\section*{The \'etendue limit on the aperture beneath a microlens}

A global-shutter pixel holds its charge in a storage node until it is read, and an opaque shield covers that node. The photodiode receives light through an opening in the shield, toward which a microlens directs the light falling on the whole pixel. We derive a lower bound on the area of an opening that collects all this light, and then ask how the bound responds to changes in the objective and in the pixel.

\subsection*{Premises}

We use geometrical optics in isotropic media with real refractive indices, and give air the index 1. The optics are passive, and each ray follows a single path, without scattering or splitting. The entrance plane, in air above the microlens, is parallel to the plane of the opening. Polar angles $\theta$ are measured from their common normal.

The objective is aplanatic and images a distant object. By the sine condition, a ray entering the pupil at height $h$ leaves with $\sin\theta=h/f$, where $f$ is the focal length. For a pupil of diameter $D$ and an f-number $N=f/D\geq 1/2$, the marginal ray arrives at an angle $\theta_a$ given by
\begin{equation}
\sin\theta_a=\frac{1}{2N}.
\label{eq:cone}
\end{equation}
This cone is centred on the normal and is filled: every point of the pixel area $A_p$ receives the same radiance $L$ from every direction with $\theta\leq\theta_a$.

The opening has area $A_d$ and lies in a medium of index $n$. A ray counts as \emph{collected} if it crosses the opening at an internal angle $\theta\leq\theta_d$, where $\theta_d\leq\pi/2$ is the largest accepted half-angle. Collection is \emph{lossless} if all the incident power is collected.

\subsection*{The bound}

Label a ray crossing a plane by its position $\mathbf r=(x,y)$ and its transverse optical momentum $\mathbf p=n\sin\theta\,(\cos\phi,\sin\phi)$, with $\phi$ the azimuth. The \'etendue of a bundle is its volume in these four coordinates,
\begin{equation}
dG=d^2r\,d^2p=n^2\sin\theta\cos\theta\,d\theta\,d\phi\,dA .
\label{eq:dG}
\end{equation}
Let $V(\mathbf r,\mathbf r')$ be the optical path along a ray from $\mathbf r$ in the entrance plane to $\mathbf r'$ in the plane of the opening. Hamilton's relations are $\mathbf p=-\partial V/\partial\mathbf r$ and $\mathbf p'=\partial V/\partial\mathbf r'$. Changing variables from $\mathbf p$ to $\mathbf r'$ at fixed $\mathbf r$, and from $\mathbf p'$ to $\mathbf r$ at fixed $\mathbf r'$, brings in the same determinant:
\begin{equation}
d^2r\,d^2p=\left|\det\frac{\partial^2V}{\partial r_i\,\partial r'_j}\right|d^2r\,d^2r'=d^2r'\,d^2p' .
\label{eq:liouville}
\end{equation}
Where the two end points do not determine the ray, the argument is applied in steps through intermediate planes. Equation~\eqref{eq:liouville} is Liouville's theorem for rays: the microlens changes the shape of a bundle in $(\mathbf r,\mathbf p)$ and preserves its volume.

Integrating Eq.~\eqref{eq:dG} over an area $A$ and a cone of half-angle $\theta$ gives $\pi An^2\sin^2\theta$. The incident \'etendue and the \'etendue that the opening accepts are therefore
\begin{equation}
G_p=\frac{\pi A_p}{4N^2},\qquad G_d=\pi A_dK^2,\qquad K\equiv n\sin\theta_d ,
\label{eq:G}
\end{equation}
where $K$ is the accepted numerical aperture. Two different incident rays cannot merge into one collected ray, because a ray can be retraced along its single path. The collected rays thus occupy the same volume at the opening as at the entrance, and this volume cannot exceed $G_d$. Lossless collection requires $G_p\leq G_d$, or
\begin{equation}
A_d\;\geq\;A_{\min}=\frac{A_p}{4N^2n^2\sin^2\theta_d}.
\label{eq:bound}
\end{equation}

The same argument limits the power through a smaller opening. In air, an element $dG$ carries the power $L\,dG$, and passive optics do not increase it. The incident power is $LG_p$, and the collected power is at most $L\min(G_p,G_d)$. The collected fraction $\eta$ obeys
\begin{equation}
\eta\leq\eta_{\max}=\min(1,M),\qquad M\equiv\frac{G_d}{G_p}=\frac{A_d}{A_{\min}} .
\label{eq:eta}
\end{equation}
We call $M$ the \'etendue margin. The condition $M\geq1$ is necessary for lossless collection. If $M<1$, at least the fraction $1-M$ of the light goes uncollected, whatever the shape of the microlens.

\subsection*{A pixel with a shielded storage node}

Take a square pixel of pitch $a=3.45\,\mu\mathrm{m}$ at $f/1.4$. In our model a thin shield lies on the planar interface between a dielectric of assumed index $n_1=1.5$ and a semiconductor of assumed index $n_s=4$. Its square opening has an assumed side $w=1.8\,\mu\mathrm{m}$. The storage node begins at an assumed guard distance $g=0.3\,\mu\mathrm{m}$ from one edge of the opening and extends from the surface to an assumed depth $t=1.5\,\mu\mathrm{m}$. No storage node lies within the square of side $W=w+2g$ centred on the opening. All numerical results below belong to this model.

We accept the widest cone whose rays descend past the node without entering it, from every point of the opening. A ray at angle $\theta$ in the semiconductor moves sideways by $t\tan\theta$ over the depth of the node, so the accepted half-angle $\theta_s$ there satisfies $\tan\theta_s=g/t$. Snell's law preserves $\mathbf p$ at the planar interface, and rays arriving through the dielectric have $|\mathbf p|\leq n_1$. Hence
\begin{equation}
K=\min\!\left(n_1,\;\frac{n_s\,g}{\sqrt{g^2+t^2}}\right),
\label{eq:K}
\end{equation}
and Eq.~\eqref{eq:bound} gives the same area on either side of the interface. The second entry is the smaller in every case calculated below. With $A_p=a^2$ and $A_d=w^2$,
\begin{equation}
w_{\min}=\sqrt{A_{\min}}=\frac{a}{2NK},\qquad M=\left(\frac{2NKw}{a}\right)^{2}.
\label{eq:M}
\end{equation}

For the reference pixel $K=0.784$, which corresponds to a half-angle of $11.3^\circ$ in the semiconductor and $31.5^\circ$ in the dielectric. The bound is $A_{\min}=2.47\,\mu\mathrm{m}^2$, or 20.7\,\% of the pixel, and $w_{\min}=1.57\,\mu\mathrm{m}$. The actual opening of $3.24\,\mu\mathrm{m}^2$ has the margin $M_0=1.31$.

\subsection*{Question}

Each of the following changes is made separately to the reference pixel, the new values of the model parameters being assumed as well. Predict the sign and size of the change in $M$, first by reasoning and then by calculation, and decide whether Eq.~\eqref{eq:bound} still permits lossless collection.
\begin{enumerate}
\item[(a)] The objective is opened to $f/1.0$ at constant radiance.
\item[(b)] The index of the dielectric is raised to 2.0.
\item[(c)] The storage node is deepened to $2.0\,\mu\mathrm{m}$.
\item[(d)] The pitch is reduced to $2.8\,\mu\mathrm{m}$, while the shielded width $b=a-w$ and the dimensions $g$ and $t$ are kept.
\item[(e)] The shield is extended inward until $g=0.4\,\mu\mathrm{m}$, while the node stays in place, so that $W$ is kept.
\end{enumerate}

\subsection*{Response}

The reasoning rests on the logarithmic differential of Eqs.~\eqref{eq:K} and \eqref{eq:M}. At fixed $n_s$ and for $K<n_1$,
\begin{equation}
d\ln M=2\,d\ln N+2\,d\ln w-2\,d\ln a+2\cos^2\theta_s\,(d\ln g-d\ln t),
\label{eq:response}
\end{equation}
where $\cos^2\theta_s=t^2/(g^2+t^2)$ equals 0.962 for the reference pixel. When a parameter $q$ is changed to $q'$, we estimate the effect by
\begin{equation}
\frac{M}{M_0}\approx\left(\frac{q'}{q}\right)^{s},\qquad s=\frac{d\ln M}{d\ln q},
\label{eq:estimate}
\end{equation}
with the exponent $s$ taken at the reference pixel.

\paragraph{(a) A faster objective.}
\emph{Reasoning.} The incident cone widens, while the opening accepts the same \'etendue as before. The margin must fall, with $s=2$ at every $N$. The step from $f/1.4$ to $f/1.0$ about doubles the required area and about halves the margin. Since $M_0<2$, the margin should drop below 1.

\emph{Calculation.} The bound rises to $A_{\min}=4.84\,\mu\mathrm{m}^2$ and the margin falls to $M=0.670$. At least 33\,\% of the light is uncollected. The margin passes through 1 at
\begin{equation}
N_c=\frac{a}{2Kw}=1.22.
\label{eq:Nc}
\end{equation}
For $N<N_c$ the ceiling on the collected power is $LG_d$, which is independent of $N$. The incident power grows by a factor of 1.96, but the collected power is at most 1.31 times the power incident at $f/1.4$.

\paragraph{(b) A dielectric of higher index.}
\emph{Reasoning.} At fixed $\theta_d$, the factor $n^2$ in Eq.~\eqref{eq:bound} would multiply $A_{\min}$ by 0.562. In this pixel, however, the node fixes the angle in the semiconductor, and Snell's law then fixes the product $n_1\sin\theta_d$. The accepted cone in the dielectric narrows so as to cancel the higher index. We predict $s=0$.

\emph{Calculation.} The half-angle in the dielectric falls from $31.5^\circ$ to $23.1^\circ$, while $K=0.784$ and $M=1.31$ are unchanged. Lossless collection remains permitted. Keeping the original half-angle in the new dielectric would raise $K$ to 1.05, but the steepest ray would then move $0.406\,\mu\mathrm{m}$ sideways over the depth of the node, which is more than the guard distance.

\paragraph{(c) A deeper storage node.}
\emph{Reasoning.} A ray has farther to descend before it is clear of the node, so the accepted cone narrows and the margin falls. The exponent is $s=-2\cos^2\theta_s=-1.92$, which gives the estimate $M/M_0\approx0.575$. As $t$ grows, $s$ moves toward $-2$. The result should therefore lie between this estimate and the inverse-square value 0.562.

\emph{Calculation.} Equation~\eqref{eq:K} gives $K=0.593$, so that $A_{\min}=4.31\,\mu\mathrm{m}^2$ and $M/M_0=0.572$. With $M=0.751$, at least 25\,\% of the light is uncollected, although the objective and the shield are unchanged. Because $K$ depends on $g$ and $t$ through their ratio, moving the node away to $g=0.40\,\mu\mathrm{m}$ at the same $w$ would restore the original margin.

\paragraph{(d) A smaller pitch.}
\emph{Reasoning.} Two effects compete. The smaller pixel intercepts less \'etendue, so $A_{\min}$ falls as $a^2$. The opening, however, loses the same absolute width as the pitch, and hence a larger fraction of its own width. With $dw=da$, Eq.~\eqref{eq:response} gives
\begin{equation}
s=2\left(\frac{a}{w}-1\right)=\frac{2b}{w}=1.83.
\end{equation}
The margin falls with the pitch, and the estimate is $M/M_0\approx0.682$. Since $s$ grows as $w$ shrinks, the calculated ratio should be lower still.

\emph{Calculation.} With $b=1.65\,\mu\mathrm{m}$ the new opening has the side $1.15\,\mu\mathrm{m}$. The required area falls by 34\,\%, but the available area falls by 59\,\%. Thus $M/M_0=0.620$ and $M=0.814$, and lossless collection is excluded. Setting $w=a-b$ in Eq.~\eqref{eq:M} and requiring $M\geq1$ gives, for $2NK>1$, the smallest permitted pitch:
\begin{equation}
a\geq a_c=\frac{2NK\,b}{2NK-1}=3.03\,\mu\mathrm{m}.
\end{equation}

\paragraph{(e) A narrower opening with a wider guard.}
\emph{Reasoning.} The opening loses area but gains accepted angle, and the \'etendue contains both. With $dw=-2\,dg$,
\begin{equation}
s=2\left(\cos^2\theta_s-\frac{2g}{w}\right).
\label{eq:sguard}
\end{equation}
For the reference pixel the angular term, 0.962, exceeds the area term, 0.333, and $s=1.26$. Covering more of the pixel should therefore \emph{raise} the margin, by an estimated factor of 1.44. As $g$ grows, $\cos^2\theta_s$ falls and $2g/w$ rises, so $s$ decreases and the calculated gain should be smaller than this estimate.

\emph{Calculation.} The side of the opening becomes $1.60\,\mu\mathrm{m}$ and $K$ rises to 1.03. The available area falls by 21\,\%, but the required area falls by 42\,\%. Hence $M/M_0=1.36$ and $M=1.79$, and lossless collection remains permitted.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & Estimated $M/M_0$ & Calculated $M/M_0$ & $A_{\min}$ ($\mu\mathrm{m}^2$) & $M$ & $\eta_{\max}$\\
\hline
Reference & 1 & 1 & 2.47 & 1.31 & 1\\
(a) Faster objective & 0.510 & 0.510 & 4.84 & 0.670 & 0.670\\
(b) Higher index & 1 & 1 & 2.47 & 1.31 & 1\\
(c) Deeper node & 0.575 & 0.572 & 4.31 & 0.751 & 0.751\\
(d) Smaller pitch & 0.682 & 0.620 & 1.62 & 0.814 & 0.814\\
(e) Wider guard & 1.44 & 1.36 & 1.43 & 1.79 & 1\\
\hline
\end{tabular}
\end{center}

\subsection*{The largest margin at fixed node position}

The exponent in Eq.~\eqref{eq:sguard} decreases monotonically from 2 at $g=0$ toward $-\infty$ as $g$ approaches $W/2$. The margin therefore has a single maximum, at $s=0$. Substituting $w=W-2g$ into this condition gives
\begin{equation}
2g^3+4t^2g-Wt^2=0 .
\end{equation}
For $W=2.40\,\mu\mathrm{m}$ and the reference depth, the root is $g=0.561\,\mu\mathrm{m}$, with $w=1.28\,\mu\mathrm{m}$. There $K=1.40$, which is still below $n_1$, as Eq.~\eqref{eq:response} requires. The margin at $f/1.4$ is 2.11, and Eq.~\eqref{eq:Nc}, evaluated for this opening, gives $N_c=0.963$. The $f/1.0$ cone of change (a), which the reference opening cannot collect without loss, satisfies the \'etendue bound at this smaller opening with the margin $M=1.08$.

The plot below shows $M$ against the guard distance $g$ at $f/1.4$ and $f/1.0$, with $a=3.45\,\mu\mathrm{m}$, $t=1.5\,\mu\mathrm{m}$ and $W=2.40\,\mu\mathrm{m}$ held fixed. Both curves peak at the same $g$, but the faster objective reaches $M\geq1$ only in a narrow range around the peak. Beyond $g=0.607\,\mu\mathrm{m}$, Eq.~\eqref{eq:K} gives $K=n_1$, so a wider guard gains no more angle and the margin falls as $w^2$.

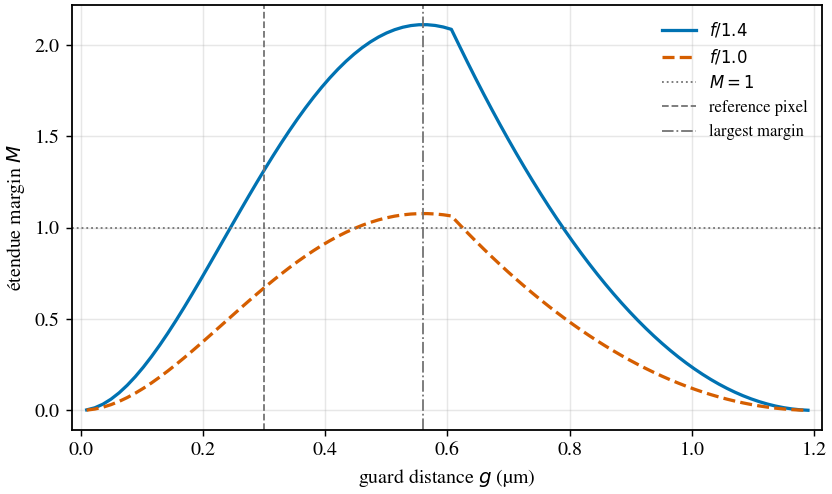

